\section*{Deleting rows and columns from a faulty array: comments on a logarithmic limit}

\textbf{The statement.} In an $n\times n$ array every cell is faulty with probability $p$, independently of the others, and $0<p<1$ stays fixed as $n$ grows. Let $K$ be the side of the largest square fault-free subarray that deletion of rows and columns can leave. Then
\begin{equation}
K\sim\frac{2\ln n}{b},\qquad b=\ln\frac{1}{1-p},
\label{law}
\end{equation}
so line deletion alone salvages a vanishing fraction of the array. The sign $\sim$ means that the ratio of the two sides tends to 1 in probability.

\textbf{The question.} A model tile has $p=$ 0.01 and $n=$ 100000. One thing is changed at a time. In which direction does $K$ move, and by how much, if
\begin{enumerate}
\item[(a)] $n$ is made ten times larger;
\item[(b)] $p$ is halved;
\item[(c)] the rows to be kept are fixed before the fault map is read, while the columns are still chosen with the map;
\item[(d)] each bit is stored in two cells with independent faults, and counts as faulty if both cells are faulty, with $n\times n$ bits as before?
\end{enumerate}
And (e): how far must $p$ fall before half of the rows and half of the columns can be kept?

\subsection*{Comments on the statement}

\paragraph{1. On ``can leave''.} The kept lines need not be adjacent. Let $X_k$ count the fault-free choices of $k$ rows and $k$ columns. A fault-free square contains fault-free squares of every smaller side, so $K\ge k$ holds exactly when $X_k\ge1$. There are $\binom nk^2$ choices, each with $k^2$ cells, and therefore
\begin{equation}
\mathrm{E}X_k=\binom nk^2e^{-bk^2}.
\label{mean}
\end{equation}

\paragraph{2. On the factor 2, from above.} The series of $e^k$ contains the term $k^k/k!$, so $k!\ge(k/e)^k$ and $\binom nk\le n^k/k!\le(en/k)^k$. With this, \eqref{mean} gives
\begin{equation}
\mathrm{E}X_k\le e^{k\,g(k)},\qquad g(k)=2\ln\frac{en}{k}-bk .
\label{g}
\end{equation}
Let $U$ be the zero of $g$ and put $x=bU/2$. The condition $g(U)=0$ becomes $x+\ln x=\ln(enb/2)$, which the Lambert function $W$, defined by $We^W=z$, solves:
\begin{equation}
U=\frac{2x}{b},\qquad x=W\!\left(\frac{enb}{2}\right).
\label{U}
\end{equation}
The slope of $g$ is $-2/k-b<-b$. For $k\ge U+3$ this gives $g(k)\le-3b$, and by Markov's inequality
\begin{equation}
P(K\ge U+3)\le e^{-3bU}=e^{-6x}.
\label{ceiling}
\end{equation}
This holds at finite $n$. As $n\to\infty$ with $p$ fixed, $x$ grows without bound and $\ln x/x\to0$, so $x/\ln n\to1$ and $U\sim2\ln n/b$.

\paragraph{3. On the factor 2, from below.} A large mean does not by itself prove that a fault-free square exists; the variance has to be controlled. Two choices that share $i$ rows and $j$ columns cover $2k^2-ij$ cells. Hence
\begin{equation}
\frac{\mathrm{Var}X_k}{(\mathrm{E}X_k)^2}=\sum_{i,j=1}^{k}h_ih_j\left(e^{bij}-1\right),\qquad
h_i=\frac{\binom ki\binom{n-k}{k-i}}{\binom nk}.
\label{var}
\end{equation}
Here $h_i$ is the probability that a random $k$-set shares $i$ elements with a given one. A given $i$-set lies inside a random $k$-set with probability at most $(k/n)^i$, so $h_i\le\binom ki(k/n)^i\le(k^2/n)^i$. Since $i,j\le k$, also $ij\le k(i+j)/2$. The double sum is then bounded by a product of two geometric series:
\begin{equation}
P(X_k=0)\le\frac{\mathrm{Var}X_k}{(\mathrm{E}X_k)^2}\le\left(\frac{r}{1-r}\right)^2,\qquad r=\frac{k^2}{n}e^{bk/2}<1 ,
\label{r}
\end{equation}
where the first step is Chebyshev's inequality. Take $k=\lfloor(2-\varepsilon)\ln n/b\rfloor$ with $0<\varepsilon<2$. Then $r\le k^2n^{-\varepsilon/2}\to0$, and such a square exists with probability tending to 1. Together with comment 2 this proves \eqref{law}.

\paragraph{4. On using the law at a given $n$.} For the tile, \eqref{law} gives 2291, whereas \eqref{U} gives $U=$ 1097. The difference comes from the $k$ in $\ln(en/k)$: its logarithm drops out of the limit, but at this $n$ it counts. The equation $\mathrm{E}X_k=1$ with the full binomials has its root at 1095, within half a percent of $U$. By \eqref{ceiling}, the value from the law exceeds a proven ceiling.

\paragraph{5. On a floor at a given $n$.} Keep any $m$ rows without looking at the map. The number $C$ of columns that are clean in these rows is binomial with mean $\mu=ne^{-bm}$ and variance at most $\mu$. If $\mu>m$, Chebyshev's inequality gives
\begin{equation}
P(K<m)\le P(C<m)\le\frac{\mu}{(\mu-m)^2}.
\label{floor}
\end{equation}
The balance $\mu=m$ lies at $B=W(nb)/b$. The choice $m=\lfloor 9B/10\rfloor$ leaves room for the fluctuations and yields $m=$ 470 for the tile. The bound \eqref{r} cannot replace this step, because at the same $k=m$ it has $r>1$.

\paragraph{6. On ``a vanishing fraction''.} The fraction of lines kept is $K/n$ and the fraction of cells kept is $K^2/n^2$; by \eqref{law} both tend to zero. For the tile, the ceiling limits them to 1.10\% of the lines and 0.0121\% of the cells. The premise that $p$ is fixed carries this conclusion, as (e) shows.

\subsection*{Comments on the response: reasoning}

\paragraph{7. The signs.} Give each cell a random number $u$, uniform between 0 and 1, and call the cell faulty if $u<p$. Lowering $p$ then removes faults and adds none, so $K$ cannot fall. Adding rows and columns leaves every old square available, so again $K$ cannot fall. Fixing the rows in advance removes choices, so $K$ cannot rise. Thus (a), (b) and (d) push $K$ upward, and (c) pushes it downward.

\paragraph{8. The sizes according to the law.} In (a), $\ln n$ gains $\ln10$, so the side gains $2\ln10/b$, or 458 lines: a tenfold array buys a fixed increment. In (b), $b$ is roughly halved and the side roughly doubles. In (d), the fault probability becomes $p^2$, and the law promises a factor of 100.

For (c), the condition is that $k$ fixed rows have at least $k$ clean columns, with mean $ne^{-bk}$. At $k=\lfloor(1-\varepsilon)\ln n/b\rfloor$, $0<\varepsilon<1$, this mean is at least $n^{\varepsilon}$, which outgrows $k$, and \eqref{floor} applies. At $k=\lceil(1+\varepsilon)\ln n/b\rceil$ it is at most $n^{-\varepsilon}$, and Markov's inequality excludes even one clean column in the limit. The side is therefore $\sim\ln n/b$: advance choice of the rows costs a factor of 2.

\paragraph{9. The correction to these sizes.} Differentiating $x+\ln x=\ln(enb/2)$ gives
\begin{equation}
\frac{\partial\ln U}{\partial\ln n}=\frac{1}{1+x},\qquad
\frac{\partial\ln U}{\partial\ln b}=-\frac{x}{1+x}.
\label{sens}
\end{equation}
The law has $1/\ln n$ and $-1$ in these places. For the tile, \eqref{sens} gives 0.154 and −0.846, against 0.0869 and $-1$. The scale $U$ thus responds more strongly to $n$, in relative terms, and less strongly to $b$ than the law says. The response to $b$ is weaker because a larger $k$ reduces the choice per line, $en/k$, and so takes back part of what a lower fault probability gives. The same effect lowers the gain in $U$ per unit of $\ln n$ from $2/b$ to $(2/b)\,x/(1+x)$; the relative response to $n$ is nevertheless stronger, because $U$ itself lies below the law's value by a larger factor.

\subsection*{Comments on the response: calculation}

\paragraph{10. The numbers.} The floor is $m$ from comment 5 and the ceiling is $\lfloor U+3\rfloor$, each evaluated with the changed parameter. In (c) the ceiling is one less than $M=\lfloor11B/10\rfloor+1$. Chebyshev's inequality bounds the probability of finding $M$ clean columns in $M$ fixed rows by $\mu/(M-\mu)^2$, with $\mu=ne^{-bM}$. Every floor and every ceiling in the table fails with probability below $1/100$.

\begin{center}
\begin{tabular}{lrrrrr}
Case & Law & Law factor & Floor & Ceiling & Ceiling factor\\
\hline
Tile & 2291 & 1 & 470 & 1099 & 1\\
(a) $10n$ & 2749 & 1.20 & 648 & 1496 & 1.36\\
(b) $p/2$ & 4594 & 2.01 & 839 & 1969 & 1.79\\
(c) rows fixed & 1146 & 1/2 & 470 & 575 & 0.523\\
(d) two cells & 230247 & 100 & 15709 & 38890 & 35.4
\end{tabular}
\end{center}

\paragraph{11. Reading (a) and (b).} The old and new intervals overlap, so the sign of the change in $K$ rests on comment 7, and the ceiling factor measures the shift of the bound, not of $K$ itself. For the kept fraction in (a) the intervals do decide: the new ceiling divided by $10n$ lies below the old floor divided by $n$. The larger tile keeps a smaller share of its lines.

\paragraph{12. Reading (c).} The floor is the tile's own, because comment 5 already works with rows chosen blindly. The ceiling falls to about half, in line with the factor of 2 from the law.

\paragraph{13. Reading (d).} The new floor lies above the old ceiling, so the intervals alone prove a gain, by a factor of at least 14.2. The law, however, gives a side larger than $n$, which is impossible. It is a limit for $n\to\infty$ at fixed fault probability, and here $nb$ is only 10.0. The ceiling remains below $n$ and rises by a factor of 35.4, well short of the promised 100.

The law pulls further away from the ceiling as $p$ falls, and below $p=$ 2.30 × 10⁻⁴ it exceeds the side of the array, while the ceiling stays under that side throughout the range shown. The curves give the law, the ceiling and the floor, the last two without rounding to whole lines, against the fault probability at fixed $n=$ 100000.

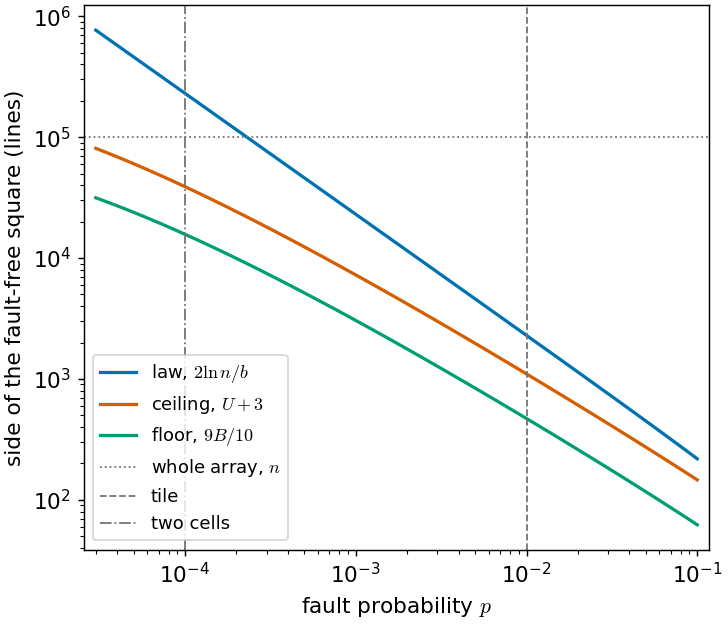

\paragraph{14. Answering (e).} Let $p=\lambda/n$, so that a line has $\lambda$ faults on average, and ask for $k=n/2$, with $n$ even. Since $b\ge p$, \eqref{g} gives
\begin{equation}
P(K\ge n/2)\le\exp\left[\frac n2\left(2\ln(2e)-\frac{\lambda}{2}\right)\right].
\label{half}
\end{equation}
At $\lambda=7$ the bracket in round parentheses is negative, and for the tile's $n$ the bound is below $1/1000$. At $\lambda=1$, half of the rows chosen blindly have on average 60.7\% of the columns clean, and \eqref{floor} guarantees the half-size square with probability above $99/100$. The change therefore takes place between 7 faults and 1 fault per line. The tile starts from 1000 faults per line, so a cut of $p$ by a factor of 143 is not enough, and a cut by a factor of 1000 is. A constant share of the lines survives when $p$ falls as $1/n$; at fixed $p$ the share vanishes.